TERMINAL EFFECT ON A RESISTIVE SEED LAYER

**Result.** A thin seed film of sheet resistance Rs is plated through an electrolyte and contacted at its edge. Let g be the linearised area conductance of kinetics and electrolyte in series, and let λ = (Rs g)^(−1/2). The plating current density i then obeys

∇²i = i/λ².

• Round wafer, radius r0, contacted all round: i(r) ∝ I0(r/λ), edge/centre = I0(r0/λ). A uniform current density i gives the film drop i Rs r0²/4.

• Rectangular panel, contacted on two opposite edges at x = ±a: i(x) ∝ cosh(x/λ), edge/centre = cosh(a/λ). A uniform current density i gives the film drop i Rs a²/2.

**Conventions.** The film is the cathode. The current density i is positive when conventional current passes from the electrolyte into the film. V is the film potential, and Φ is the potential of an equipotential plane in the electrolyte at distance d above the film. The local driving voltage is U = Φ − V. Subscripts e, c and m denote contacted edge, centre and area mean. I0 and I1 are modified Bessel functions of the first kind.

**Premises.**
(a) Rs is uniform, and V does not vary through the film thickness.
(b) Current crosses the electrolyte perpendicular to the film.
(c) The relation between i and U is replaced by its tangent at i = i_m.
(d) Each contacted edge is an equipotential, and all contacted edges share one potential. Edges without contact pass no current.
(e) The state is steady, at one instant of plating with a given film thickness.

PROBLEM 1. The area conductance

The deposition follows the Tafel law i = i0 exp(αFη/(RT)), where η is the magnitude of the cathodic overpotential, i0 the exchange current density and α the transfer coefficient. The electrolyte has conductivity κ. Find g = di/dU at i = i_m.

**Answer.** 1/g = RT/(αF i_m) + d/κ.

**Solution.** Let E be the equilibrium potential of the film relative to the adjacent electrolyte, whose potential is φ. A cathodic overpotential lowers the film potential, so V − φ = E − η, or φ − V = η − E. The current flows from the plane at Φ down to the film, which by Ohm's law gives Φ − φ = i d/κ. Adding the two parts,

U = η − E + i d/κ.

The Tafel law gives η = (RT/(αF)) ln(i/i0). With E and i0 constant, differentiation yields

dU/di = RT/(αF i) + d/κ.

At i = i_m this is 1/g. The two terms are area resistances, and they add because the same current passes through both. The tangent law of premise (c) is therefore

i = i_m + g (U − U_m),  (1)

where U_m is the driving voltage that belongs to i_m. A difference in U between two points of the film equals the difference in i divided by g.

PROBLEM 2. The field equation and its uniqueness

Derive the equation for i over the film, and show that the edge conditions fix its solution.

**Answer.** ∇²i = i/λ² with λ = (Rs g)^(−1/2). For a given i_e on the contacted edges and zero normal derivative on the others, there is one solution.

**Solution.** Let K be the sheet current density in the film, in current per unit width. Ohm's law reads K = −∇V/Rs. Since Φ is uniform, ∇U = −∇V, and

K = ∇U/Rs.  (2)

In the steady state, the current that leaves any patch of film sideways equals the current that enters it from the electrolyte. The divergence theorem turns this balance into ∇·K = i. Insertion of (2) gives

∇²U = Rs i.  (3)

By (1), ∇²i = g ∇²U. Hence ∇²i = Rs g i = i/λ². The constants i_m and U_m have dropped out, so the equation holds for i itself although (1) does not pass through the origin.

On a contacted edge V is constant, so U and i are constant there. On an edge without contact the normal component of K vanishes, and with it the normal derivative of i.

For uniqueness, let w be the difference of two solutions with the same edge conditions. Then ∇²w = w/λ², and on every edge either w or its normal derivative is zero. Multiply by w and integrate over the film. Green's identity gives

∬ w²/λ² dA = −∬ |∇w|² dA.

The left side is not negative and the right side is not positive. Both vanish, so w = 0. A regular function that satisfies the equation and the edge conditions is therefore the solution.

PROBLEM 3. The round wafer

A wafer of radius r0 is contacted around its whole edge. Find the profile, the edge/centre ratio and the mean. Write s = r0/λ.

**Answer.**
i(r) = i_e I0(r/λ)/I0(s)
i_e/i_c = I0(s)
i_m/i_e = 2 I1(s)/(s I0(s))

**Solution.** For a function of r alone, the field equation is

(1/r) d/dr (r di/dr) = i/λ².

Try the series i = Σ c_k (r/λ)^(2k), k = 0, 1, 2, … The left side turns the term (r/λ)^(2k) into (2k)² (r/λ)^(2k−2)/λ². Comparison of equal powers gives c_k = c_(k−1)/(4k²), so that c_k = c_0/(4^k (k!)²). With c_0 = 1 this is the series of I0:

I0(z) = Σ (z/2)^(2k)/(k!)².  (4)

It is regular at the centre. Scaled to i_e at r = r0, it meets the edge condition, and by Problem 2 it is the solution. Since I0(0) = 1, the edge/centre ratio is I0(s).

For the mean, integrate the field equation over the disc:

∫ i 2πr dr = 2π r0 λ² (di/dr at r0).

With dI0/dz = I1, the right side is 2π r0 λ i_e I1(s)/I0(s). Division by π r0² gives the stated mean.

PROBLEM 4. The voltage drop in the round film

Find the drop U_e − U_c for a uniform current density i. Then compare it with the drop of the profile in Problem 3 at the same mean current density.

**Answer.** The uniform-current drop is i Rs r0²/4. At i = i_m, the drop of the actual profile is smaller by the factor 2(I0(s) − 1)/(s I1(s)), which tends to 1 as s → 0.

**Solution.** With i constant, (3) reads (1/r) d/dr (r dU/dr) = Rs i. One integration from the centre gives r dU/dr = Rs i r²/2. A second gives

U(r0) − U(0) = i Rs r0²/4.

The factor 1/4 has two sources: the collected current grows as r² while the circumference grows as r, which leaves dU/dr = Rs i r/2, and the integral of r supplies another 1/2.

For the actual profile, (1) gives U_e − U_c = (i_e − i_c)/g. Problem 3 supplies i_e = i_m s I0(s)/(2 I1(s)) and i_c = i_e/I0(s). Hence

U_e − U_c = (i_m/g) s (I0(s) − 1)/(2 I1(s)).

Because Rs = 1/(g λ²), the uniform-current drop at i = i_m is (i_m/g) s²/4. The quotient of the two is the stated factor.

To see that it is below 1 for s > 0, compare series. From (4), the coefficient of (s/2)^(2k) in 2(I0 − 1) is 2/(k!)², and in s I1 it is 2/(k! (k−1)!), for k = 1, 2, … Their quotient is 1/k. The first terms agree and all later ones are smaller in the numerator. As s → 0 the first terms dominate, and the factor tends to 1.

In the same limit (4) gives i_e/i_c − 1 → s²/4 to leading order. This is the uniform-current drop divided by i_m/g: the profile is flat when the film drop is small against the voltage i_m/g.

PROBLEM 5. The rectangular panel

A panel occupies −a ≤ x ≤ a and has any length in y. The edges x = ±a are contacted, and the two edges that run along x are not. Find the profile, the mean and the voltage drop. Write p = a/λ. Compare with a wafer of radius r0 = a, and with the same panel contacted on one edge.

**Answer.**
i(x) = i_e cosh(x/λ)/cosh p
i_e/i_c = cosh p
i_m/i_e = (tanh p)/p
U_e − U_c = (i_m/g) p tanh(p/2)

The uniform-current drop is i Rs a²/2, twice that of the wafer with r0 = a. With one contacted edge, the ratio between that edge and the opposite one is cosh(2p).

**Solution.** The second derivative of cosh(x/λ) is cosh(x/λ)/λ². The stated profile therefore satisfies the field equation. It equals i_e at x = ±a, and since it does not depend on y, its normal derivative vanishes on the edges without contact. By Problem 2 it is the solution. The ratio follows from cosh 0 = 1.

The mean is

i_m = (1/a) ∫ from 0 to a of i dx = i_e (λ/a) sinh(p)/cosh(p) = i_e (tanh p)/p.

Solved for the edge and the centre,

i_e = i_m p/tanh p,  i_c = i_m p/sinh p.  (5)

The drop is (i_e − i_c)/g = (i_m/g) p (cosh p − 1)/sinh p. The half-angle identity (cosh p − 1)/sinh p = tanh(p/2) gives the stated form.

For uniform current, (3) reads d²U/dx² = Rs i. Two integrations from the centre give i Rs a²/2. At i = i_m this equals (i_m/g) p²/2. Since tanh(p/2) < p/2 for p > 0, the drop of the actual profile is smaller at equal mean current.

To compare the shapes at s = p, expand both ratios. The coefficient of p^(2k) is 1/(4^k (k!)²) in I0 and 1/(2k)! in cosh. The first divided by the second is (2k)!/(4^k (k!)²), the probability of k heads in 2k tosses of a fair coin. It is below 1 for k ≥ 1. The panel thus has the larger edge/centre ratio for every p > 0:

a/λ or r0/λ | wafer, I0 | panel, cosh
1/2 | 1.063 | 1.128
1 | 1.266 | 1.543
2 | 2.280 | 3.762

With one contacted edge, measure x′ from the opposite edge. The normal derivative vanishes at x′ = 0, so i ∝ cosh(x′/λ), and the contact lies at x′ = 2a. The ratio is cosh(2p) = 2 cosh² p − 1.

PROBLEM 6. Current profile on a model panel

A model panel measures 50 cm between its two contacted edges. It carries a metal seed of thickness 1000 nm with an assumed resistivity of 2 × 10⁻⁶ Ω cm. The mean current density is 10 mA/cm² at 298 K. The equipotential plane lies 5 cm above the panel. The electrolyte conductivity is assumed to be 0.5 S/cm and the transfer coefficient 0.5. Find the current densities at edge and centre, and the film drop.

**Answer.** The edge receives 12.6 mA/cm² and the centre 8.75 mA/cm², a ratio of 1.44. The film drop is 58.5 mV.

**Solution.** Problem 1 gives the two area resistances:

kinetics: RT/(αF i_m) = 5.14 Ω cm²
electrolyte: d/κ = 10.0 Ω cm²
sum: 1/g = 15.1 Ω cm²

The sheet resistance is resistivity divided by thickness, Rs = 0.0200 Ω. The decay length follows as

λ = (Rs g)^(−1/2) = 27.5 cm.

The half-width is a = 25.0 cm, so p = a/λ = 0.909. Equation (5) gives

i_e/i_m = p/tanh p = 1.26
i_c/i_m = p/sinh p = 0.875

Halfway between centre and contact, i = i_c cosh(p/2) = 9.66 mA/cm².

The film drop is (i_m/g) p tanh(p/2) = 58.5 mV. The uniform-current formula i_m Rs a²/2 gives 62.5 mV, which is larger, as Problem 5 requires.

The tangent law can be compared with the Tafel law over this range of current. The chord between i_c and i_e has the area resistance

(RT/(αF)) ln(i_e/i_c)/(i_e − i_c) + d/κ = 14.9 Ω cm².

This lies 1.8 percent below the tangent value 1/g.

If one of the two contacts is removed and g is kept, the ratio between the contacted and the opposite edge becomes cosh(2p) = 3.16.

PROBLEM 7. Seed thickness for a required uniformity

The model panel of Problem 6 is to have an edge/centre ratio of at most q = 1.1, with the same mean current density, electrolyte and two contacts. Find the least seed thickness. The resistivity ρ is taken as independent of thickness.

**Answer.** t_min = ρ g a²/(arcosh q)² = 4.20 µm.

**Solution.** With Rs = ρ/t, the square of the reduced half-width is

p² = a² Rs g = ρ g a²/t.

The ratio cosh p increases with p, and p decreases with t. The requirement cosh p ≤ q therefore means p ≤ arcosh q, or

t ≥ ρ g a²/(arcosh q)².

For q = 1.1, arcosh q = 0.444. With g and a from Problem 6, the bound is the stated thickness, 4.20 times the seed thickness used there.

How does the current density vary across the model panel, and what changes with a thicker seed or with the loss of a contact? The plot shows i(x) for the 1000 nm seed with two contacts and with the contact at x = a alone, and for t_min with two contacts, all at i_m = 10 mA/cm² and with g from Problem 6. The thicker seed brings the profile close to the mean, whereas with one contact the current density rises from 6.06 mA/cm² at the edge without contact to 19.2 mA/cm² at the contacted edge.

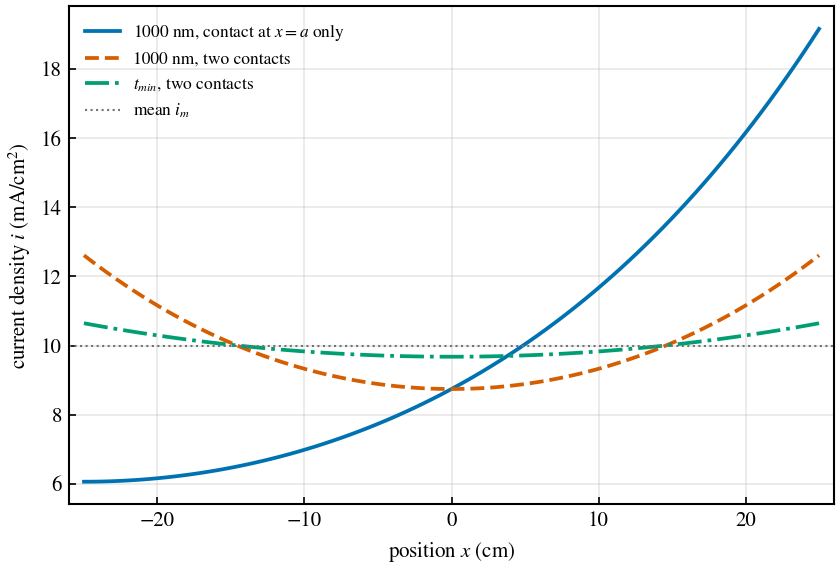

The bound grows as the square of the distance that current must travel in the film. A panel twice as wide between its contacts needs four times the thickness. So does the original panel with one contacted edge, because 2a then takes the place of a.